In 2008 Cohen, Mori-Sánchez and Yang turned an old failure of molecular calculations into a test on a single atom. Restricted methods had long been known to send stretched H₂ to the wrong energy. The new question was what a functional says about a hydrogen atom holding half a spin-up and half a spin-down electron. The answer, the fractional-spin error, tells a developer how badly a functional will treat a broken bond before any bond has been computed.

The salmon line in panel (a) is the requirement. The fractional atom is an ensemble of two degenerate one-electron states, so its exact energy cannot depend on how they are weighted. The line is drawn for two such atoms, far apart.

The blue curve is what Hartree-Fock returns when the ensemble density matrix is inserted into its energy expression. It meets the salmon line at both ends, where each atom has one whole electron of definite spin and exchange cancels the self-repulsion completely. In between, the cancellation is incomplete, and the pair energy in hartree is

$$E = -1 + 2\,n_\uparrow n_\downarrow J ,$$

where $J$ is the Coulomb repulsion of the 1s density with itself. Read the height of the blue dot above the salmon line and double it: that is $J$, a two-electron integral showing up in atoms that have one electron each. The orbital is kept frozen as the 1s of hydrogen throughout the figure; letting it relax would remove only about 9% of that height.

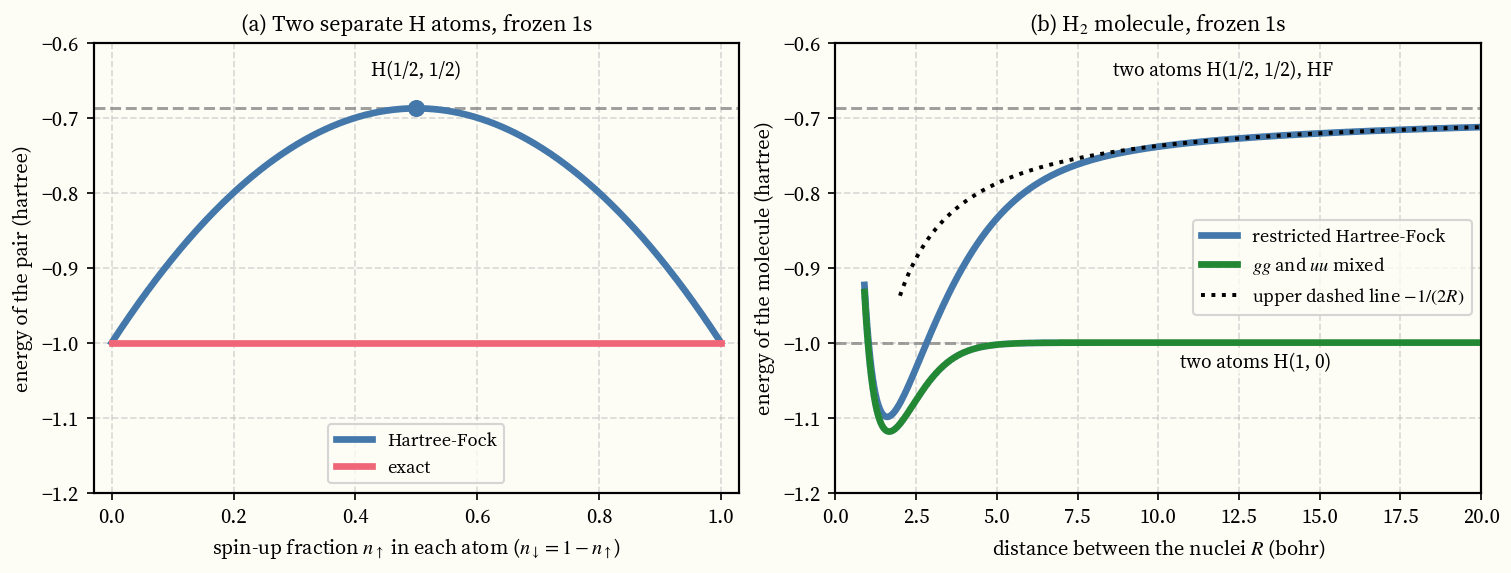

Panel (b) shows where this fictitious atom turns up in practice. Follow the dot's level across to the upper dashed line. The restricted molecule puts both electrons into the bonding orbital $g=(a+b)/\sqrt2$, with $a$ and $b$ the two 1s functions. Once these no longer overlap, each atom carries half an electron of each spin, and the blue curve climbs towards the level that panel (a) predicted.

The height has a second reading here. Half the weight of the restricted wavefunction is ionic, with both electrons on one nucleus. Such a configuration costs $J$, so the average cost is $J/2$, exactly the height of the dot. In the atom, the repulsion is an artefact of the functional; in the molecule, it is the genuine expectation value of a poor wavefunction. The two agree, which is why the cheap test can stand in for the expensive failure.

The dotted curve adds the approach to the limit. An ion pair attracts as $-1/R$, and at half weight this leaves a tail of $-1/(2R)$. Blue and dotted merge at roughly 9 or 10 bohr; at shorter distances the overlap of the atoms matters and the atomic picture no longer fixes the energy. The tail has a practical consequence. At the right edge of the panel, blue is still about 0.025 hartree below its limit, as $1/(2\times20)$ requires. To come within 0.001 hartree, one would have to stretch the molecule to 500 bohr. A bond scan is therefore a poor way to measure the asymptotic error of Hartree-Fock, whereas the atom gives it directly.

The green curve supplies the reason to blame the functional. It mixes the configuration $gg$ with $uu$, where both electrons occupy the antibonding orbital $u=(a-b)/\sqrt2$. At large separation the ionic parts cancel and the energy settles on the lower dashed line. Yet the state is still a singlet, with equal spin-up and spin-down densities everywhere. Its atoms have the same spin densities as those on the blue curve, at the energy of the salmon line. The flat line of panel (a) is thus a condition that a real dissociating molecule imposes: a functional given these spin densities should return $-1$.

The damage to energy differences can be read from the two wells. Their minima differ by only about 0.02 hartree, but their right-hand limits are far apart. Measured from its minimum to its own upper dashed limit, the blue well is more than three times as deep as the green one. Measured to two proper atoms, on the lower dashed line, it is slightly too shallow. The same restricted calculation overbinds or underbinds according to the reference chosen, because the error grows as the bond opens and cannot cancel between the two ends of the curve.

Breaking spin symmetry repairs the limit: with spin up on one atom and spin down on the other, Hartree-Fock also reaches $-1$. The price is a spin density that the singlet does not have, which matters when magnetic properties are wanted as well as energies.

The test also separates functionals. With relaxed orbitals, the local spin density approximation puts the fractional pair 1.80 eV above its own polarized atoms, less than a quarter of the Hartree-Fock error. Its restricted molecule has no $1/R$ tail either, since that tail comes from exchange between the atoms, which a local functional lacks. Such differences have made fractional spin a design target: the machine-learned functional DM21, published in 2021, included fractional-spin atoms in its training. For anyone choosing a functional for bond breaking, the height of that one blue dot is a number worth knowing in advance.